\section*{Critical neck radius: the assumption of purely conducted heat}

\subsection*{Statement}

A cylindrical crystal neck of radius $R$ is pulled along $+z$, away from the melt, at speed $v$. On its axis at the section $z=0$ the temperature has slope $-g$ and curvature $a$, with $g,a>0$. If the heat carried by the moving crystal is left out, the critical radius for dislocation multiplication is
\begin{equation}
R_0=\left(\frac{2b}{S\alpha a}\right)^{1/3},
\label{eq:R0}
\end{equation}
where $b$ is the length of the Burgers vector, $\alpha$ the linear expansion coefficient and $S$ the resolving factor defined below. When the carried heat is retained to first order in $v$, the radius becomes
\begin{equation}
R_c=R_0\left(1-\frac{C\Lambda}{3}\right),\qquad
\Lambda=\frac{vg}{\kappa a},
\label{eq:Rc}
\end{equation}
\begin{equation}
C=\frac{4\sqrt2-5}{7}\,\frac{1+\nu}{1-\nu},
\label{eq:C}
\end{equation}
with thermal diffusivity $\kappa$ and Poisson ratio $\nu$. The shear modulus $\mu$ cancels in both results. Poisson's ratio cancels in \eqref{eq:R0} but remains in the correction.

\subsection*{Premises and conventions}

\begin{itemize}
\item The temperature is steady in the frame of the furnace, $\kappa$ is uniform, and the axial profile is quadratic, $T(0,z)=T_m-gz+az^2/2$.
\item The neck is elastically isotropic with constant $\alpha$ and Young's modulus $E=2\mu(1+\nu)$. It is free of stress at uniform temperature, its side is free of traction, and its ends are free and many radii away from $z=0$. Tension is positive.
\item The pull axis is $[001]$, and slip on $\{111\}$ planes along $\langle110\rangle$ directions is assumed.
\item The dislocation source is a straight segment of length $2R$, pinned at both ends, with constant line tension $\mu b^2/2$. The largest resolved shear stress found at the neck surface acts along its whole length.
\end{itemize}

For a slip system with unit plane normal $\mathbf n$ and unit slip direction $\mathbf s$, write $m_i=s_in_i$ for $i=r,\theta,z$. The resolving factor is $S=m_\theta-m_z$. For the most heavily loaded system,
\begin{equation}
S=\frac{3+\sqrt2}{2\sqrt6},\qquad
m_r=-\frac{\sqrt2-1}{2\sqrt6}.
\label{eq:S}
\end{equation}

\subsection*{Where the assumption enters}

The assumption sets the radial temperature profile. Near $z=0$ the temperature contains the term $-qr^2/4$. Pure conduction obeys Laplace's equation, which forces $q=a$. In a moving crystal the heat balance gives instead
\begin{equation}
q=a+\frac{vg}{\kappa}=a(1+\Lambda).
\label{eq:q}
\end{equation}
The extra radial curvature does not multiply the whole stress by $1+\Lambda$. At the surface the stress splits into two parts,
\begin{equation}
\sigma_{\theta\theta}=\sigma_b+\sigma_s,\qquad
\sigma_{zz}=\sigma_b-\sigma_s,
\label{eq:split}
\end{equation}
\begin{equation}
\sigma_s=\frac{E\alpha aR^2}{8(1+\nu)}=\frac{\mu\alpha aR^2}{4},\qquad
\sigma_b=\frac{E\alpha(q-a)R^2}{8(1-\nu)}.
\label{eq:parts}
\end{equation}
The pure shear $\sigma_s$ depends on the axial curvature and not on $q$. The carried heat adds the equal biaxial tension $\sigma_b$, which reaches a slip system through $m_r$.

\subsection*{Size in a model neck}

The axial curvature is taken as $a=$ 100000 K/m$^2$. The other parameters describe a model neck and are assumed:

\begin{center}
\begin{tabular}{ll}
Quantity & Assumed value\\
\hline
Burgers vector length $b$ & 0.4 nm\\
Expansion coefficient $\alpha$ & 4 ppm/K\\
Poisson ratio $\nu$ & 0.25\\
Pull speed $v$ & 0.05 mm/s\\
Thermal diffusivity $\kappa$ & 10 mm$^2$/s\\
Axial slope $g$ & 10 K/mm
\end{tabular}
\end{center}

With $S=$ 0.901, equation \eqref{eq:R0} gives $R_0=$ 1.30 mm. The transport ratio is $\Lambda=$ 0.500, and the coefficient is $C=$ 0.156. The first correction therefore lowers the critical radius by 2.61\%, to 1.27 mm.

If the whole stress were scaled with the radial curvature, $C$ would be replaced by 1 and the predicted first-order reduction would be 16.7\%. The difference comes from the surface shear $\sigma_s$, which the carried heat leaves unchanged.

The critical radius falls much more gently with pull speed when $C$ is taken from \eqref{eq:C} than when it is replaced by 1. Both lines show the first-order radius \eqref{eq:Rc} against $v$, with $a=$ 100000 K/m$^2$, $g=$ 10 K/mm, $\kappa=$ 10 mm$^2$/s and the other parameters of the model neck held fixed. They start together at $R_0$, the value for purely conducted heat, which the horizontal line marks.

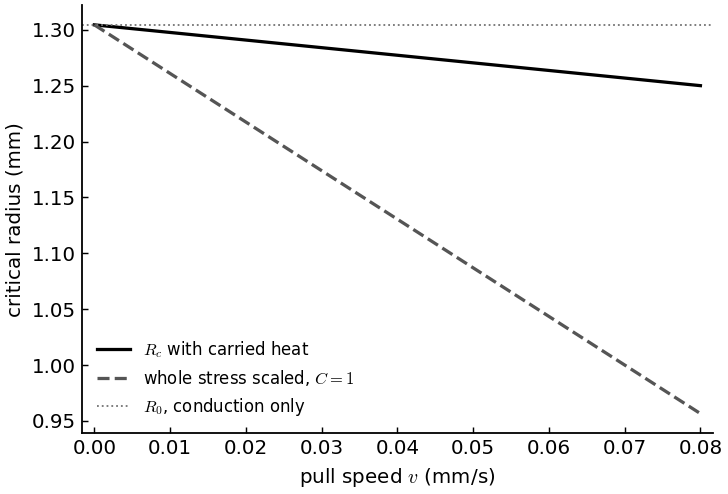

Equation \eqref{eq:Rc} also gives the pull speed at which the reduction reaches a chosen fraction $t$:
\begin{equation}
v_t=\frac{3t\,\kappa a}{Cg}.
\label{eq:vt}
\end{equation}
For $t=$ 1\% the model neck has $v_t=$ 0.0192 mm/s.

\subsection*{Proof}

\paragraph{Temperature.}
Put $k=v/\kappa$. The steady heat balance is $\nabla^2T=k\,\partial T/\partial z$. The solution that is regular on the axis and has the prescribed axial profile is
\begin{equation}
T=T_m-gz+\frac{az^2}{2}-\frac{(a+kg-kaz)r^2}{4}+\frac{k^2ar^4}{64}.
\label{eq:T}
\end{equation}
Substitution confirms it: both sides of the heat balance equal $-kg+kaz+k^2ar^2/4$. To first order in $k$ the last term of \eqref{eq:T} drops out.

Split the remainder into parts even and odd in $z$. By Saint-Venant's principle the stress at $z=0$ does not depend on the arrangement of the distant free ends, so they may be placed symmetrically. The odd part of $T$ then produces normal stresses that are odd in $z$ and vanish at $z=0$. Its shear stress $\sigma_{rz}$ vanishes at the free surface. On the surface circle at $z=0$ the odd part thus contributes no stress. Apart from a constant, which causes no stress, the even part is
\begin{equation}
T_e=\frac{az^2}{2}-\frac{qr^2}{4},\qquad q=a+kg,
\label{eq:Te}
\end{equation}
which proves \eqref{eq:q}.

\paragraph{Stress.}
Define
\begin{equation}
P=(1+\nu)q-2\nu a,\qquad H=2a-(1+\nu)q.
\label{eq:PH}
\end{equation}
Take the radial and axial displacements
\begin{equation}
u=\frac{\alpha arz^2}{2}-\frac{\alpha r}{16(1-\nu)}
\left\{Pr^2+\left[(1-3\nu)q+2\nu a\right]R^2\right\},
\label{eq:u}
\end{equation}
\begin{equation}
w=\frac{\alpha az^3}{6}-\frac{\alpha ar^2z}{2}+\frac{\alpha(2a-q)R^2z}{8}.
\label{eq:w}
\end{equation}
The shear strain $\partial u/\partial z+\partial w/\partial r$ is zero. Subtract $\alpha T_e$ from each of the normal strains $\partial u/\partial r$, $u/r$ and $\partial w/\partial z$. Hooke's law then gives
\begin{equation}
\sigma_{rr}=-\frac{E\alpha P}{16(1-\nu^2)}(R^2-r^2),
\label{eq:srr}
\end{equation}
\begin{equation}
\sigma_{\theta\theta}=-\frac{E\alpha P}{16(1-\nu^2)}(R^2-3r^2),
\label{eq:stt}
\end{equation}
\begin{equation}
\sigma_{zz}=\frac{E\alpha H}{8(1-\nu^2)}(R^2-2r^2).
\label{eq:szz}
\end{equation}
These stresses satisfy radial equilibrium, $d\sigma_{rr}/dr+(\sigma_{rr}-\sigma_{\theta\theta})/r=0$. Axial equilibrium holds because $\sigma_{zz}$ does not vary with $z$ and $\sigma_{rz}=0$. The side is free of traction, since $\sigma_{rr}(R)=0$, and the integral of $\sigma_{zz}$ over the cross-section is zero.

At $r=R$, half the difference and half the sum of $\sigma_{\theta\theta}$ and $\sigma_{zz}$ follow from
\begin{equation}
P+H=2(1-\nu)a,\qquad P-H=2(1+\nu)(q-a).
\label{eq:sumdiff}
\end{equation}
They are the two parts in \eqref{eq:parts}.

\paragraph{Resolved shear.}
Because $\mathbf s$ is perpendicular to $\mathbf n$, $m_r+m_\theta+m_z=0$. The resolved surface stress is therefore
\begin{equation}
\tau=m_\theta\sigma_{\theta\theta}+m_z\sigma_{zz}=S\sigma_s-m_r\sigma_b.
\label{eq:tau}
\end{equation}
Let $\varphi$ be the azimuth measured from $[100]$ towards $[010]$. For the plane $(111)$ and direction $[01\bar1]$,
\begin{equation}
S=\frac{3+X}{2\sqrt6},\qquad m_r=\frac{1-X}{2\sqrt6},\qquad
X=\cos2\varphi-\sin2\varphi.
\label{eq:X}
\end{equation}
Since $\sigma_b\ge0$, $\tau$ increases with $X$. Its maximum lies at $X=\sqrt2$, reached at $\varphi=-\pi/8$, and this gives \eqref{eq:S}.

The rotations and mirrors of the $[001]$ axis carry this system into all eight systems whose slip direction has an axial component. The other four have $m_z=0$, and the largest magnitude of their resolved stress is $(\sigma_s+\sigma_b)/\sqrt6$. At $\sigma_b=0$ this is smaller than $S\sigma_s$ with $S$ from \eqref{eq:S}. The lower extreme $X=-\sqrt2$ of the first eight also has a smaller magnitude there. Both gaps are finite, so the chosen system keeps the largest load at first order in $\Lambda$.

Insert \eqref{eq:parts} and $q-a=a\Lambda$ into \eqref{eq:tau}:
\begin{equation}
\tau=\frac{S\mu\alpha aR^2}{4}(1+C\Lambda),\qquad
C=-\frac{m_r}{S}\,\frac{1+\nu}{1-\nu}.
\label{eq:tauC}
\end{equation}
With \eqref{eq:S}, $-m_r/S=(\sqrt2-1)/(3+\sqrt2)=(4\sqrt2-5)/7$, which is \eqref{eq:C}.

\paragraph{Source balance.}
A segment of length $2R$ bowed out by a height $h$ is an arc of radius $\rho=(R^2+h^2)/(2h)$. Its line tension balances the stress $\mu b/(2\rho)$. The smallest $\rho$ is $R$, at $h=R$, so the source passes its semicircular shape when $\tau$ exceeds $\mu b/(2R)$. Equating this threshold to \eqref{eq:tauC} gives
\begin{equation}
R_c^3=\frac{2b}{S\alpha a(1+C\Lambda)}.
\label{eq:cube}
\end{equation}
At $\Lambda=0$ this is \eqref{eq:R0}. Expanding the cube root to first order in $\Lambda$ gives \eqref{eq:Rc}. For the model neck, \eqref{eq:cube} evaluated without that expansion gives 1.27 mm.